# Time-step limit of a spectral polishing simulation, inferred from grating decay

## Statement

A rigid wafer carries one oxide with a periodic surface height $h(\mathbf r,t)$ of small slope, measured toward the pad. The pad is a linear elastic half-space with $E^*=E/(1-\nu^2)$, where $E$ is Young's modulus and $\nu$ is Poisson's ratio. It is loaded quasi-statically by a normal pressure $p$ of mean $P$ and is in full contact. Removal follows Preston's law, $\partial h/\partial t=-K_pVp$, with constant $K_p$ and a uniform sliding speed $V$ proportional to the platen speed.

The simulation evaluates $p$ by discrete Fourier transform on a periodic grid of spacing $\Delta x$, with an even number of points per direction, and advances $h$ by forward Euler steps $\Delta t$.

**Stability.** No relief mode grows if and only if $\Delta t$ does not exceed

$$\Delta t_{1D}=\frac{4\,\Delta x}{\pi K_pVE^*},\qquad \Delta t_{2D}=\frac{\Delta t_{1D}}{\sqrt2},\tag{1}$$

for a one-dimensional grid and for a square grid that retains its corner modes, respectively. Doubling the platen speed at fixed $K_p$ and $E^*$ halves both limits.

**Inversion.** Let a sinusoidal line grating of period $\Lambda$ be polished for a time $T$, during which its mean height falls by $D$ and its amplitude falls from $a_i$ to $a_f$. With $L=\ln(a_i/a_f)$,

$$K_p=\frac{D}{PVT},\qquad E^*=\frac{\Lambda PL}{\pi D},\qquad \Delta t_{1D}=\frac{4\,\Delta x\,T}{\Lambda L}.\tag{2}$$

## Data and problem

The following readings were made for this exercise and describe a model oxide and pad. Both runs have $P$ = 30 kPa, $\Lambda$ = 1 mm and $T$ = 20 s; run B has twice the platen speed of run A.

| Run | $V$ (m/s) | $D$ (nm) | $a_i$ (nm) | $a_f$ (nm) |
|---|---|---|---|---|
| A | 1.0 | 67 | 60 | 35 |
| B | 2.0 | 131 | 61 | 20 |

The readings have independent standard errors $\sigma_D$ = 2 nm for $D$ and $\sigma_a$ = 1 nm for each amplitude. The settings $P$, $V$, $\Lambda$ and $T$ are taken as free of error.

Find $K_p$ and $E^*$, and decide whether a step of 0.3 s is stable on a grid with $\Delta x$ = 5 µm.

## Proof

By Boussinesq's solution, a point force $F$ indents the pad surface by $F/(\pi E^*r)$ at distance $r$. The two-dimensional Fourier transform of $1/r$ is $2\pi\int_0^\infty J_0(kr)\,dr=2\pi/k$, with $k=|\mathbf k|$. A pressure mode $p_{\mathbf k}$ therefore produces the indentation $2p_{\mathbf k}/(E^*k)$. Full contact equates this to $h_{\mathbf k}$ for $k\ne0$, so that

$$p_{\mathbf k}=\tfrac12E^*k\,h_{\mathbf k},\qquad \frac{dh_{\mathbf k}}{dt}=-\lambda h_{\mathbf k},\qquad \lambda=\tfrac12K_pVE^*k.\tag{3}$$

The mean height falls at the constant rate $K_pVP$ and places no limit on the step.

One Euler step multiplies a relief mode by $g=1-\lambda\Delta t$, and $|g|\le1$ is equivalent to $\Delta t\le2/\lambda$. Since $\lambda$ increases with $k$, the largest grid wavenumber sets the limit. In one dimension this is $\pi/\Delta x$. On the square grid it belongs to the corner mode $\mathbf k=(\pi/\Delta x,\pi/\Delta x)$ and equals $\sqrt2\,\pi/\Delta x$. Substitution gives (1). For either limit $\Delta t_c$, the highest mode has

$$g=1-2\,\Delta t/\Delta t_c.\tag{4}$$

The grating has $k=2\pi/\Lambda$, so $L=\lambda T=\pi K_pVE^*T/\Lambda$, while $D=K_pVPT$. Solving for $K_p$ and $E^*$ and inserting them in (1) gives (2).

## Propagation of errors

To first order in the reading errors, $\delta L=\delta a_i/a_i-\delta a_f/a_f$, and (2) gives

$$\frac{\delta K_p}{K_p}=\frac{\delta D}{D},\qquad \frac{\delta E^*}{E^*}=\frac{\delta L}{L}-\frac{\delta D}{D},\qquad \frac{\delta\Delta t_c}{\Delta t_c}=-\frac{\delta L}{L}.$$

Define

$$\epsilon_D=\frac{\sigma_D}{D},\qquad \epsilon_L=\frac{\sigma_L}{L},\qquad \sigma_L=\sigma_a\sqrt{a_i^{-2}+a_f^{-2}}.$$

Independent variances add, so the relative standard errors are $\epsilon_D$ for $K_p$, $\sqrt{\epsilon_D^2+\epsilon_L^2}$ for $E^*$, and $\epsilon_L$ for both time limits. The relative errors of $K_p$ and $E^*$ have covariance $-\epsilon_D^2$, which cancels the error of $D$ in their product.

At fixed $a_i$ and $\sigma_a$, $\epsilon_L=(\sigma_a/a_i)\sqrt{1+e^{2L}}/L$. Its derivative vanishes where $(L-1)e^{2L}=1$, so the time limit is best determined by a run with $L$ = 1.11.

## Solution

Equations (1) and (2) give the following values, with relative standard errors.

| Quantity | Run A | Run B |
|---|---|---|
| $L$ | 0.539 ± 6.1 % | 1.12 ± 4.7 % |
| $K_p$ (1/Pa) | 1.12 × 10⁻¹³ ± 3.0 % | 1.09 × 10⁻¹³ ± 1.5 % |
| $E^*$ (MPa) | 76.8 ± 6.8 % | 81.3 ± 5.0 % |
| $\Delta t_{1D}$ (s) | 0.742 ± 6.1 % | 0.359 ± 4.7 % |
| $\Delta t_{2D}$ (s) | 0.525 ± 6.1 % | 0.254 ± 4.7 % |

**Contact.** By (3), the initial pressure amplitude divided by $P$ is $\pi E^*a_i/(\Lambda P)=a_iL/D$. This equals 0.48 in run A and 0.52 in run B. Both are below 1 and the amplitude decays, so the inferred pressure stays positive, as full contact requires.

**Speed dependence.** Parameters independent of speed require $D_B=2D_A$ and $L_B=2L_A$. The data give $D_B-2D_A$ = -3.0 ± 4.5 nm and $L_B-2L_A$ = 0.037 ± 0.085, where each variance is that of run B plus four times that of run A. Both differences lie within one standard error of zero, so one pair $K_p$, $E^*$ is consistent with both speeds.

**Time step.** The step of 0.3 s is stable on both grids at the speed of run A. At the doubled speed it lies 3.5 standard errors below the one-dimensional limit but 3.9 standard errors above the square-grid limit. By (4), the corner mode then has $g$ = −1.37: the square-grid simulation is unstable, with a checkerboard relief that reverses sign and grows at each step while the full-contact equations apply.

By (1), both limits fall as $1/V$; the figure shows them for $\Delta x$ = 5 µm with $K_p$ and $E^*$ from run B, together with the values inferred from each run. A step is stable where it lies on or below the curve for its grid. The step of 0.3 s reaches the square-grid limit at $V$ = 1.7 m/s and the one-dimensional limit at 2.4 m/s, and the speed of run B lies between the two.

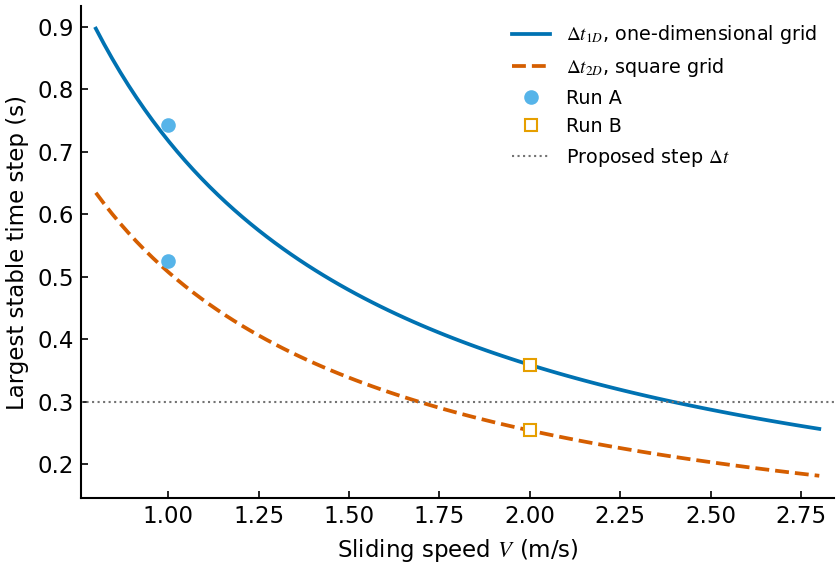

